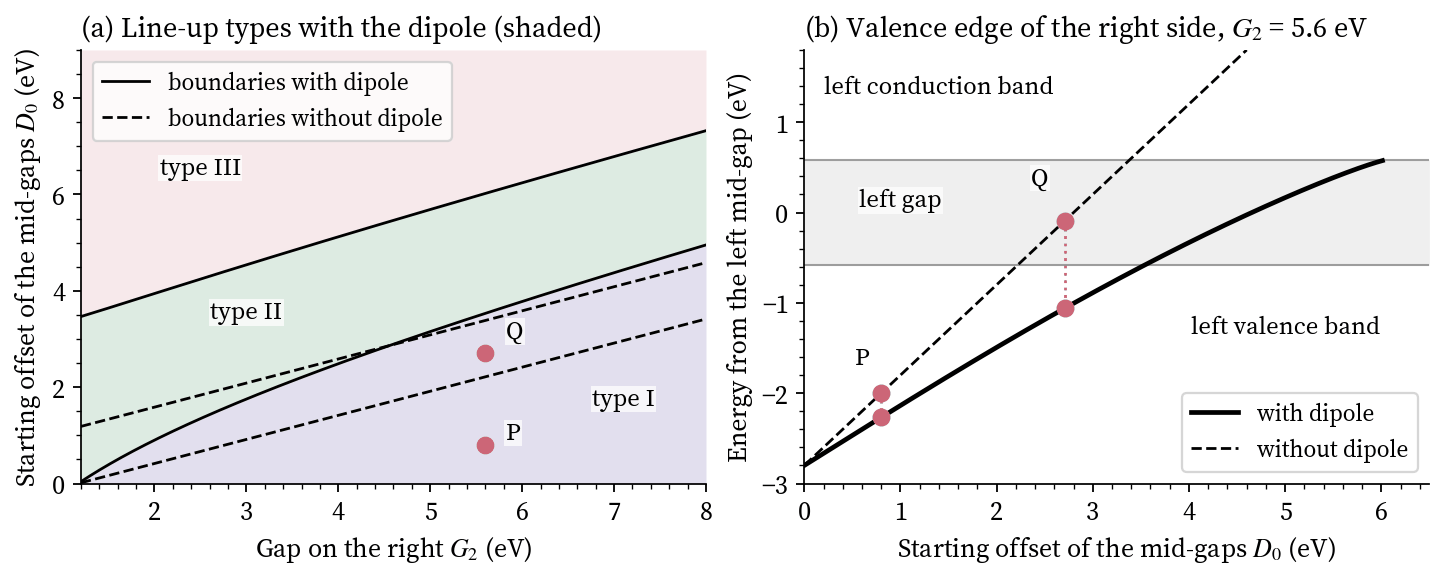

Put two insulating crystals together and some electrons cross the join. The charge they leave behind and the charge they carry set up a voltage step that pulls the two sets of energy levels back towards each other. Many people therefore expect this step to squeeze out the staggered line-up (type II), in which each crystal's gap only partly overlaps the other's, in favour of the nested one (type I), in which the smaller gap lies wholly inside the larger.

Point Q seems to agree. In panel (b), follow its dotted line down from the dashed line, where no charge has moved, to the thick curve, where it has. The top of the right crystal's filled levels drops out of the left crystal's gap, and a staggered junction becomes a nested one.

But Q is one junction. To judge the staggered line-up as a whole, follow each line through the grey strip. The horizontal axis gives the starting offset: how far the middle of the right gap would sit above the middle of the left one if no charge moved. The junction is staggered for as long as the line stays inside the strip. Mark where the thick curve enters and leaves, then do the same for the dashed line. The thick curve's stretch begins later, but it is more than twice as long. The voltage step has moved the staggered range and widened it.

The reason is in the slopes. The dashed line climbs 1 eV for each eV of starting offset, so it crosses the 1.17 eV strip in 1.17 eV. The thick curve rises by about 1.3 eV over the first 2 eV, a slope of 0.65. At that rate the crossing would take $1.17/0.65 = 1.8$ eV. The actual crossing takes longer still, because the curve bends over. As the right crystal's filled levels climb towards the left crystal's empty ones, each further push moves more charge, and more of the push is cancelled.

Panel (a) shows the same thing for other gaps on the right. Compare the height of the green band with the spacing of the dashed lines: green is taller throughout, and tallest at the left edge, where the right gap is narrow and electrons reach across most easily. These are results for a simple model of two chains of atoms, with the voltage step per transferred electron held fixed. In real materials that step would change with the gap, and the borders would shift.

So the moving charge does two things to a staggered junction. It makes the line-up harder to reach, since a larger starting offset is needed. Once reached, it also makes the line-up harder to lose, since the offset can then vary over a wider range before the type changes.

A run of the calculation behind this took 0.22 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
